Spreading resistance of a top-contacted graphene stack

Current that runs along the layers of a graphene stack has to cross them to reach a metal contact on the top face. We derive the resistance that this adds, and find how long the contact must be for that resistance to lose its dependence on the stack thickness. At each line marked "Predict", work out your answer before reading on.

1. Premises and definition

The stack has width W and thickness t. The coordinate x runs along the line, and z is the depth below the top face, so that 0 < z < t. The layers are parallel to the top face.

P1. The stack is a uniform continuum that obeys the local Ohm's law, with resistivity ρ_ab along the layers and ρ_c across them. Both are positive constants, independent of the current and of t. With V the electric potential, the current density has the components

j_x = −(1/ρ_ab) ∂V/∂x,  j_z = −(1/ρ_c) ∂V/∂z.  (1)

P2. The current is steady, so div j = 0.

P3. The contact covers the top face over the full width for all x < 0. It is perfect: the metal is an equipotential at V = 0, and the interface has no resistance.

P4. No current crosses the rest of the top face, the bottom face or the side faces. The potential is uniform across the width.

P5. The stack extends without end in both directions of x. A current I₀ > 0 arrives from x = +∞ and leaves through the contact. The current density is bounded far from the contact edge, and the power dissipated in any finite region is finite.

Predict: if the current is spread evenly over the cross-section far to the right, how does V depend on x there?

A uniform current density j_x = −I₀/(Wt) requires, by (1), the gradient ∂V/∂x = I₀r, where

r = ρ_ab/(Wt)  (2)

is the resistance per unit length. The potential is then a straight line, and the effect of the contact lies in its intercept. We define the excess, or spreading, resistance as

R_ex = limit of [V(x, z)/I₀ − rx] as x → +∞.  (3)

The line length is thus counted from the contact edge. A metal covering the whole cross-section at x = 0 would give V = I₀rx and R_ex = 0, so R_ex measures the cost of making contact from the top.

2. Removing the anisotropy

Inserting (1) into P2 gives

(1/ρ_ab) ∂²V/∂x² + (1/ρ_c) ∂²V/∂z² = 0.  (4)

Predict: which change of the depth coordinate turns (4) into Laplace's equation?

Stretch the depth by a factor κ:

y = κz,  κ = √(ρ_c/ρ_ab),  h = κt.  (5)

Then ∂²V/∂z² = κ² ∂²V/∂y², and κ²/ρ_c = 1/ρ_ab. Both terms of (4) now have the same coefficient, and

∂²V/∂x² + ∂²V/∂y² = 0 in the strip 0 < y < h.  (6)

The boundary conditions keep their form: V = 0 on the contact, and ∂V/∂y = 0 on the free top face and on the bottom face.

Predict: what resistivity must the stretched strip have if it is to carry the same currents as the stack?

Let I(x) be the current that crosses the section at x, counted positive toward −x. With dz = dy/κ,

I(x) = (W/ρ_ab) ∫₀ᵗ (∂V/∂x) dz = (W/ρ_g) ∫₀ʰ (∂V/∂x) dy,  (7)

where ρ_g = κρ_ab = √(ρ_ab ρ_c). The current that enters the metal per unit length is (W/ρ_c) ∂V/∂z, which equals (W/ρ_g) ∂V/∂y because ρ_c/κ = ρ_g. The same constant appears for both directions. The stack is therefore equivalent to an isotropic strip of thickness h whose resistivity is the geometric mean ρ_g.

Predict: before solving anything, can R_ex depend on t?

Measure x and y in units of h, and V in units of I₀ρ_g/W. Equation (6), the boundary conditions and the condition I(x) = I₀ for x > 0 then contain no parameter. The term subtracted in (3) is rx = (ρ_g/W)(x/h), which has the same scaling. If the solution is unique and the limit (3) exists, R_ex is a pure number times ρ_g/W, and t has dropped out. The next two sections establish both conditions and find the number.

3. Solving by conformal mapping

Put ζ = x + iy and define the length λ = 2h/π. The first map is

u = exp(ζ/λ).  (8)

Predict: where do the contact, the free top face and the bottom face go?

The modulus of u is exp(x/λ), and its argument y/λ runs from 0 to π/2. The strip is therefore mapped one to one onto the first quadrant. The contact becomes the real segment 0 < u < 1, the free top face becomes the real ray u > 1, and the bottom face becomes the positive imaginary axis.

The second map has to put a corner at u = 1, where the boundary condition changes. Define w = φ + iψ by u = cosh w, that is,

u = cosh φ cos ψ + i sinh φ sin ψ,  (9)

with φ > 0 and 0 < ψ < π/2. A line of constant φ is a quarter ellipse with semi-axes cosh φ and sinh φ. As φ grows from 0 to ∞ these ellipses sweep the quadrant once, so this map is also one to one. Its three edges are:

φ = 0 gives u = cos ψ, the contact;
ψ = 0 gives u = cosh φ, the free top face;
ψ = π/2 gives u = i sinh φ, the bottom face.

Predict: in the w plane the conductor is a straight bar with the contact across its end. What is the potential?

It is linear along the bar: V = Aφ, with a constant A. To verify this, note that φ is the real part of an analytic function of ζ and so satisfies (6). It vanishes on the contact. The Cauchy–Riemann equations read ∂φ/∂x = ∂ψ/∂y and ∂φ/∂y = −∂ψ/∂x. Since ψ is constant along each insulating face, the second equation gives ∂V/∂y = 0 there.

The first equation turns (7) into

I(x) = (WA/ρ_g) [ψ(x, h) − ψ(x, 0)].  (10)

For x > 0 the bracket is π/2 and the current is I₀. Hence A = 2ρ_g I₀/(πW), which by (2) and (5) equals I₀rλ. The potential is

V = I₀rλ Re arcosh u,  (11)

with the branch fixed by the ranges in (9).

It remains to check P5. Differentiation gives dw/dζ = u/[λ√(u² − 1)], whose modulus tends to 1/λ on the far right and to zero on the far left. Near the contact edge u² − 1 ≈ 2ζ/λ, so |∇V|² grows as 1/|ζ|. The area element is proportional to |ζ| d|ζ|, so the dissipated power is finite.

Predict: could a second potential meet the same premises?

Let D be the difference of two solutions with the same I₀. Separate the variables and discard the growing terms, as P5 demands. Under the contact, D is a sum of terms sin[(2n − 1)y/λ] exp[(2n − 1)x/λ] with n = 1, 2, …. On the right it is a constant plus terms cos(2ny/λ) exp(−2nx/λ); a term linear in x is absent because D carries no net current. The product of D and its normal derivative thus vanishes on the faces and at both ends, and the finite dissipation excludes a contribution from the edge. Green's first identity gives ∬|∇D|² dx dy = 0. So D is constant, and it is zero because it vanishes on the contact. The solution (11) is unique.

4. Reading off the excess resistance

Predict: for large u, arcosh u differs from ln u by a constant. Which one?

For |u| > 1,

arcosh u = ln u + ln[1 + √(1 − 1/u²)] = ln u + ln 2 − 1/(4u²) + …,

where the last step expands the root and the logarithm in powers of 1/u². Since ln u = ζ/λ, equation (11) becomes

V = I₀r [x + λ ln 2 − (λ/4) exp(−2x/λ) cos(2y/λ) + …].  (12)

The terms that depend on depth die away at least as fast as exp(−2x/λ). The limit (3) therefore exists and equals rλ ln 2. With rλ = 2ρ_g/(πW), the result under premises P1 to P5 is

R_ex = (2 ln 2/π) √(ρ_ab ρ_c)/W.  (13)

The numerical factor is 0.4413. The contact adds as much resistance as an extra piece of line of length

ℓ = λ ln 2 = (2 ln 2/π) t √(ρ_c/ρ_ab).  (14)

This length grows in proportion to t while r falls as 1/t, so their product R_ex is independent of the thickness.

5. A check from the current under the contact

Predict: how does I(x) fall off behind the contact edge?

On the contact cos ψ = exp(x/λ), and on the bottom face ψ = π/2. Equation (10) gives

I(x) = (2I₀/π) arcsin[exp(x/λ)] for x < 0.  (15)

Far behind the edge this decays as exp(x/λ), so λ is the decay length of the current under the metal.

Let ⟨V⟩ be the potential averaged over the thickness. The first form of (7) says that d⟨V⟩/dx = rI(x), and ⟨V⟩ vanishes at x = −∞. For x > 0 we then have ⟨V⟩ = ⟨V⟩(0) + I₀rx, and comparison with (3) gives R_ex = ⟨V⟩(0)/I₀. Integrate (15) from −∞ to 0, with u = exp(x/λ) and dx = λ du/u:

R_ex = (2rλ/π) ∫₀¹ (arcsin u)/u du.

The substitution u = sin θ turns the integrand into θ cot θ on 0 < θ < π/2. Integration by parts leaves the integral of −ln sin θ over the same range, which is Euler's integral, (π/2) ln 2. Thus R_ex = rλ ln 2, in agreement with (13).

The same steps show that ℓ is the integral of I(x)/I₀ over x < 0. By parts, this equals the integral of (−x)(dI/dx)/I₀. Hence ℓ is the mean distance behind the edge at which the current enters the metal.

6. How long is a long contact?

Change P3 and P5 so that the stack and the contact both end at x = −L_c, in an insulating end face.

Predict: which of the two maps has to change?

The first one does. Replace (8) by

u = sinh[(ζ + L_c)/λ]/sinh(L_c/λ).  (16)

Write (ζ + L_c)/λ = a + ib. The numerator is sinh a cos b + i cosh a sin b, so lines of constant a are again quarter ellipses that sweep the quadrant once. The contact goes to 0 < u < 1 and the free top face to u > 1. The end face (a = 0) and the bottom face (b = π/2) together form the positive imaginary axis. The problem in the u plane is unchanged, and (11) holds with the new u.

With q = exp(−2L_c/λ), equation (16) reads

u = exp(ζ/λ) [1 − q exp(−2ζ/λ)]/(1 − q).

At large x, ln u therefore gains the constant −ln(1 − q), and

R_ex(L_c) = [2ρ_g/(πW)] ln[2/(1 − q)].  (17)

This exceeds (13) by the fraction −ln(1 − q)/ln 2. The fraction is at most a chosen tolerance δ when

L_c ≥ −(λ/2) ln[1 − 2^(−δ)].  (18)

A long contact is thus long compared with λ = (2/π) t √(ρ_c/ρ_ab), and the required length grows in proportion to t. In the opposite limit L_c ≪ λ we have 1 − q ≈ 2L_c/λ. The logarithm in (17) becomes ln(λ/L_c), which depends on the thickness.

Now take two such contacts whose facing edges are a distance L apart. Midway between them, the depth-dependent term of each single-contact solution is of order exp(−L/λ). In the limit L/λ → ∞ the two solutions join in a region of uniform flow, and their intercepts add:

R_total = rL + 2R_ex(L_c).  (19)

7. Numerical illustration

Take a well-ordered graphite film of thickness t = 50 nm. The compiled lattice constant of AB graphite is c = 6.7076 Å (Lebedeva 2016). With two layers per period, the film has about 2t/c = 149 layers. We model it as the continuum of P1, with the assumed resistivities ρ_ab = 5.0 × 10⁻⁷ Ω m and ρ_c = 0.0020 Ω m. The electrical results below belong to this model. The line has width W = 2 μm and two perfect top contacts of length L_c = 10 μm, a distance L = 30 μm apart.

The stretch factor is κ = 63.2, so the equivalent isotropic strip has thickness h = 3.16 μm and resistivity ρ_g = 3.16 × 10⁻⁵ Ω m. The decay length is λ = 2.01 μm. Equation (13) gives

R_ex = 6.98 Ω per contact.

This is the resistance of ℓ = 1.40 μm of line at r = 5 Ω/μm.

For a tolerance δ = 0.01, condition (18) requires L_c ≥ 5.01 μm, which the contacts meet. By (17), their finite length raises R_ex by the fraction 7.0 × 10⁻⁵. The factor exp(−L/λ) is 3.4 × 10⁻⁷. Equation (19) gives a line resistance rL = 150 Ω and a total of 164 Ω, of which the contacts make up 8.51 %.

Predict: what changes if the model film is made twice as thick, with the same resistivities and lateral dimensions?

The line resistance halves to 75 Ω, and λ doubles to 4.03 μm, so that exp(−L/λ) becomes 5.8 × 10⁻⁴. The long-contact value (13) stays at 6.98 Ω. The contacts now span half as many decay lengths, and (17) gives 7.05 Ω for each, which is 1.0 % above that value. The total falls to 89.1 Ω, and the share of the contacts rises to 15.8 %.

How long must the contact be before the thickness stops mattering? The plot shows R_ex(L_c) from (17) for t = 25, 50 and 100 nm, with the same resistivities and W = 2 μm: a short contact has more resistance on a thicker film, but all three curves settle on the long-contact value of 6.98 Ω. The vertical line marks L_c = 5.01 μm, where the 50 nm film comes within 1 % of that value, and this length grows in proportion to t.

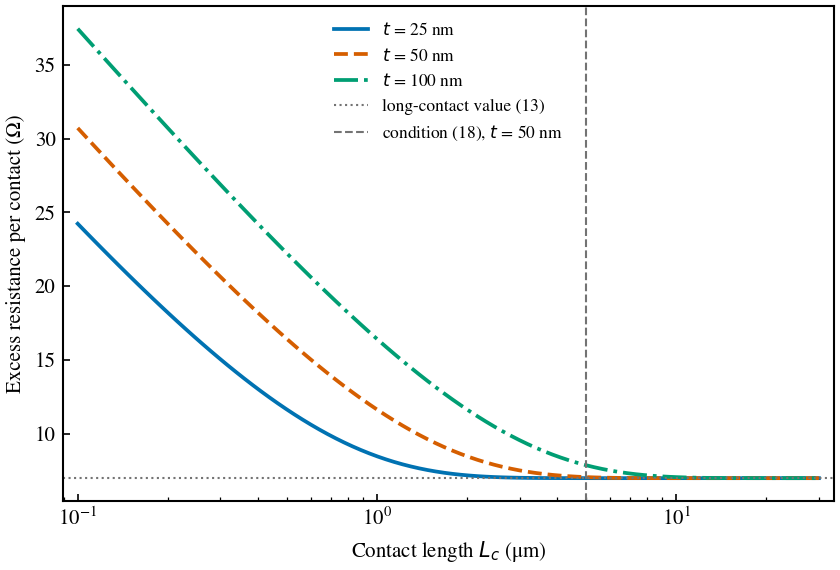

